# Logarithmic relaxation of a floating p-GaN layer

## Set-up and conventions

Gate stack of a normally-off transistor, from the top: Schottky metal, p-GaN, AlGaN barrier, GaN channel. The p-GaN has no lead of its own. Charge enters it by leakage through the Schottky contact.

Premises of the model:

- The p-GaN keeps a neutral region, so it has one potential $V_p$.
- During recovery the gate is held at a constant $V_G$. The channel is filled with electrons and held at zero potential.
- The Schottky junction has capacitance $C_S$ per area, the barrier junction $C_B$ per area. Both are constant.
- $V_r$ is the resting value of $V_p$, and $U = V_r - V_p$. A positive $U$ is thus the magnitude of a negative excess potential.
- $J$ is the leakage current density, positive when positive charge passes from the metal into the p-GaN. Conduction through the barrier is set to zero.
- For $U_f \le U \le U_i$ the leakage obeys

$$J = J_i\, e^{(U-U_i)/V_0}.$$

The sign fits the contact. The voltage across it is $V_G - V_p = V_G - V_r + U$, and metal positive against p-GaN is reverse bias. A larger $U$ means more reverse bias and more leakage.

**Threshold readout.** At time $t$ the gate is swept down so fast that the charge of the p-GaN stays constant. The channel empties when $V_p$ has fallen to a fixed value $\varphi$, with $\varphi < V_r - U_i$. The gate voltage at that moment is $V_{th}$. The drift $\Delta V_{th}$ is counted from the threshold found with $U=0$.

**Numbers.** A model gate with a low-leakage Schottky metal:

| Quantity | Value | Status |
|---|---|---|
| $C_S$ | 0.6 µF/cm² | assumed |
| $C_B$ | 0.4 µF/cm² | assumed |
| $V_0$ | 0.1 V | assumed |
| $J_i$ | 1 µA/cm² | assumed |
| $U_i$ | 0.5 V | given |
| $U_f$ | 0.2 V | given |

Wanted: the time for $U$ to fall from $U_i$ to $U_f$, and the threshold drift left at that time.

## Wrong attempt

**This section is wrong. Its results carry a prime.**

**W1.** The leakage crosses the Schottky junction, so it discharges the Schottky capacitance:

$$C_S\,\frac{dU'}{dt} = -J_i\,e^{(U'-U_i)/V_0}.$$

**W2.** Separate and integrate from $U'(0)=U_i$:

$$U'(t) = U_i - V_0\ln\!\left(1+\frac{t}{\tau'}\right),\qquad \tau'=\frac{C_S V_0}{J_i}.$$

**W3.** Set $U'=U_f$:

$$t_f' = \tau'\left(e^{(U_i-U_f)/V_0}-1\right).$$

**W4.** For the readout, the p-GaN is coupled to the gate through $C_S$. At constant charge it follows the gate volt for volt, so $\Delta V_{th}'=U'$.

Wrong answer: $\tau'$ = 0.0600 s, recovery in $t_f'$ = 1.15 s, and a remaining drift of 0.2 V.

## The symptom

Add up the lead currents.

Each capacitance carries equal and opposite charges on its two sides. The total charge of gate, p-GaN and channel is therefore constant, and the current densities entering through the gate and channel leads must sum to zero.

- Gate lead: it supplies the leakage and changes the charge $C_S(V_G-V_p)$ on the metal. Hence $i_G = J + C_S\,dU/dt$.
- Channel lead: it changes the charge $C_B(0-V_p)$ in the channel. Hence $i_{ch} = C_B\,dU/dt$.

Insert W1, that is $dU'/dt=-J/C_S$:

$$i_G' = 0,\qquad i_{ch}' = -\frac{C_B}{C_S}\,J,\qquad i_G'+i_{ch}' = -\frac{C_B}{C_S}\,J \neq 0 .$$

At $t=0$ the mismatch has the magnitude 0.667 µA/cm². Charge is not conserved.

The same defect, integrated over the recovery:

| Charge per area | Expression | Value in µC/cm² |
|---|---|---|
| Delivered by leakage up to $t_f'$, according to W1 | $C_S(U_i-U_f)$ | 0.180 |
| Needed on both sides of the p-GaN | $(C_S+C_B)(U_i-U_f)$ | 0.300 |
| Missing | $C_B(U_i-U_f)$ | 0.120 |

The shape of $U'(t)$ does not give the slip away. From W2,

$$-\frac{dU'}{d\ln t} = V_0\,\frac{t}{t+\tau'},$$

which tends to $V_0$ for $t\gg\tau'$, whatever capacitance stands in $\tau'$.

## The faulty line

It is **W1**. The path of the leakage was taken to select the capacitance. What the leakage changes is the charge of the whole p-GaN layer, and that charge sits on two sides: one faces the metal, the other faces the channel. When $V_p$ moves with $V_G$ and the channel potential fixed, both junction voltages change by the same amount, so both capacitances must be charged.

Seen from the floating layer, the two junctions are in parallel.

W4 repeats the slip. The p-GaN is also coupled to the channel, so it follows the gate in part.

## Mended derivation

**1. Charge of the layer.** Per area, with a constant $Q_0$ for the fixed charge:

$$Q_p = C_S(V_p-V_G)+C_B V_p+Q_0 .$$

**2. Charge balance.** $V_G$ is constant and $dV_p/dt=-dU/dt$. Leakage feeds the layer, so $dQ_p/dt=J$ and

$$C\,\frac{dU}{dt}=-J_i\,e^{(U-U_i)/V_0},\qquad C=C_S+C_B .$$

**3. Linearise by substitution.** Let $y=e^{-(U-U_i)/V_0}$. Then

$$\frac{dy}{dt}=-\frac{y}{V_0}\frac{dU}{dt}=\frac{y}{V_0}\,\frac{J_i}{C\,y}=\frac{J_i}{C V_0}.$$

The right side is constant, and $y(0)=1$. So $y=1+t/\tau$.

**4. Result.**

$$\boxed{U(t)=U_i-V_0\ln\!\left(1+\frac{t}{\tau}\right),\qquad \tau=\frac{(C_S+C_B)V_0}{J_i}}$$

It holds while $U_f\le U\le U_i$, the range of the leakage law.

**5. Recovery time.** Set $U=U_f$:

$$t_f=\tau\left(e^{(U_i-U_f)/V_0}-1\right).$$

**6. Leakage in time.** Insert the result in the law: $J(t)=J_i/(1+t/\tau)$. Its integral up to $t_f$ is

$$J_i\tau\ln\!\left(1+\frac{t_f}{\tau}\right)=C(U_i-U_f),$$

the charge that both sides need.

**7. Lead currents.** With $dU/dt=-J/C$,

$$i_G=\frac{C_B}{C}\,J,\qquad i_{ch}=-\frac{C_B}{C}\,J .$$

They sum to zero. The symptom is gone.

**8. Threshold drift.** $Q_p$ is the same at the start of the sweep ($V_p=V_r-U$, gate at $V_G$) and at its end ($V_p=\varphi$, gate at $V_{th}$):

$$C(V_r-U)-C_SV_G=C\varphi-C_SV_{th}.$$

Solve for the threshold:

$$V_{th}=V_G-\frac{C}{C_S}\,(V_r-U-\varphi).$$

Subtract the value for $U=0$:

$$\boxed{\Delta V_{th}(t)=\frac{C_S+C_B}{C_S}\left[U_i-V_0\ln\!\left(1+\frac{t}{\tau}\right)\right]}$$

The drift is positive and decays logarithmically. Each tenfold increase of $t+\tau$ lowers it by $(C/C_S)V_0\ln 10$.

**9. Loss of memory.** Write $J_0=J_ie^{-U_i/V_0}$, the prefactor of the law in the form $J=J_0e^{U/V_0}$. The result becomes

$$U(t)=-V_0\ln\!\left(e^{-U_i/V_0}+\frac{J_0t}{CV_0}\right).$$

$J_0$ belongs to the contact and does not depend on the starting value. For $t\gg\tau$ the second term dominates, and $U_i$ drops out of $U(t)$. The capacitance stays in, so the slip survives at long times.

## Size of the error

**Time.** Both recovery times contain the same exponential factor, so

$$\frac{t_f'}{t_f}=\frac{\tau'}{\tau}=\frac{C_S}{C_S+C_B}.$$

| Quantity | Wrong | Mended |
|---|---|---|
| Time constant in s | 0.0600 | 0.100 |
| Recovery time in s | 1.15 | 1.91 |
| Fall of $\Delta V_{th}$ in V per tenfold $t+\tau'$ or $t+\tau$ | 0.230 | 0.384 |

The slip makes the recovery time too short by the fraction $C_B/C$, here 40 percent.

Taking $C_B$ alone would give 0.763 s. The two single-capacitance times add up to $t_f$, because the capacitances add and the other factors are shared.

**Potential.** At equal time the wrong curve lies lower by

$$U-U'=V_0\ln\frac{1+t/\tau'}{1+t/\tau}.$$

The gap starts at zero. Its time derivative, $V_0\left[1/(t+\tau')-1/(t+\tau)\right]$, is positive because $\tau'<\tau$. For $t\to\infty$ the formula tends to $V_0\ln(C/C_S)$, here 0.0511 V, which bounds the gap at every time.

Step 4 of the mended derivation is plotted here on a logarithmic time axis, with W2 for comparison, at $C_S$ = 0.6 µF/cm², $C_B$ = 0.4 µF/cm², $V_0$ = 0.1 V, $J_i$ = 1 µA/cm² and $U_i$ = 0.5 V. The curves nearly coincide at first, then the wrong one runs lower and reaches $U_f$ too early. Its continuation below $U_f$ lies outside the range of the leakage law.

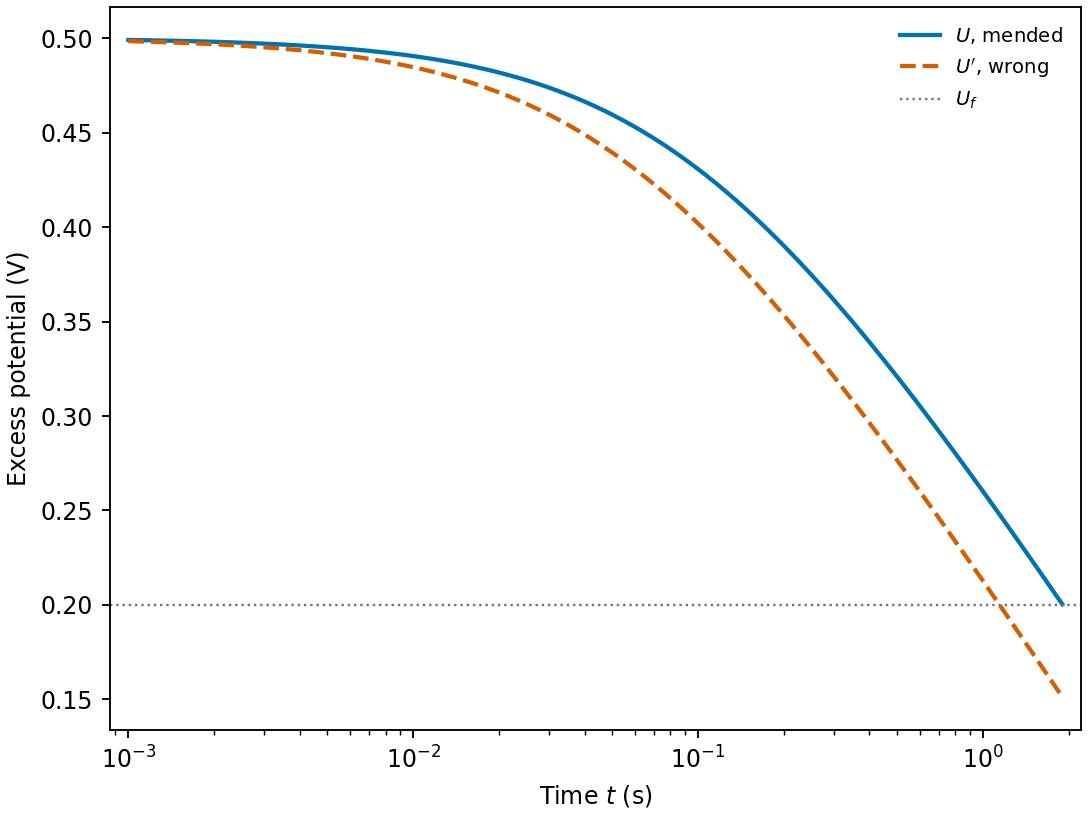

| $t$ in s | $U'$ in V (wrong) | $U$ in V | $\Delta V_{th}'$ in V (wrong) | $\Delta V_{th}$ in V |
|---|---|---|---|---|
| 0.1 | 0.402 | 0.431 | 0.402 | 0.718 |
| 0.3 | 0.321 | 0.361 | 0.321 | 0.602 |
| 1 | 0.213 | 0.260 | 0.213 | 0.434 |

**At the wrongly predicted end.** At $t_f'$ = 1.15 s the wrong attempt declares $U$ to be 0.2 V. The mended potential is

$$U(t_f')=U_i-V_0\ln\!\left[1+\frac{C_S}{C}\left(e^{(U_i-U_f)/V_0}-1\right)\right],$$

which gives 0.248 V. The threshold drift left at that moment is 0.413 V instead of 0.2 V.

**Answer for the model gate.** $U$ reaches 0.2 V after 1.91 s, and the threshold drift is then 0.333 V.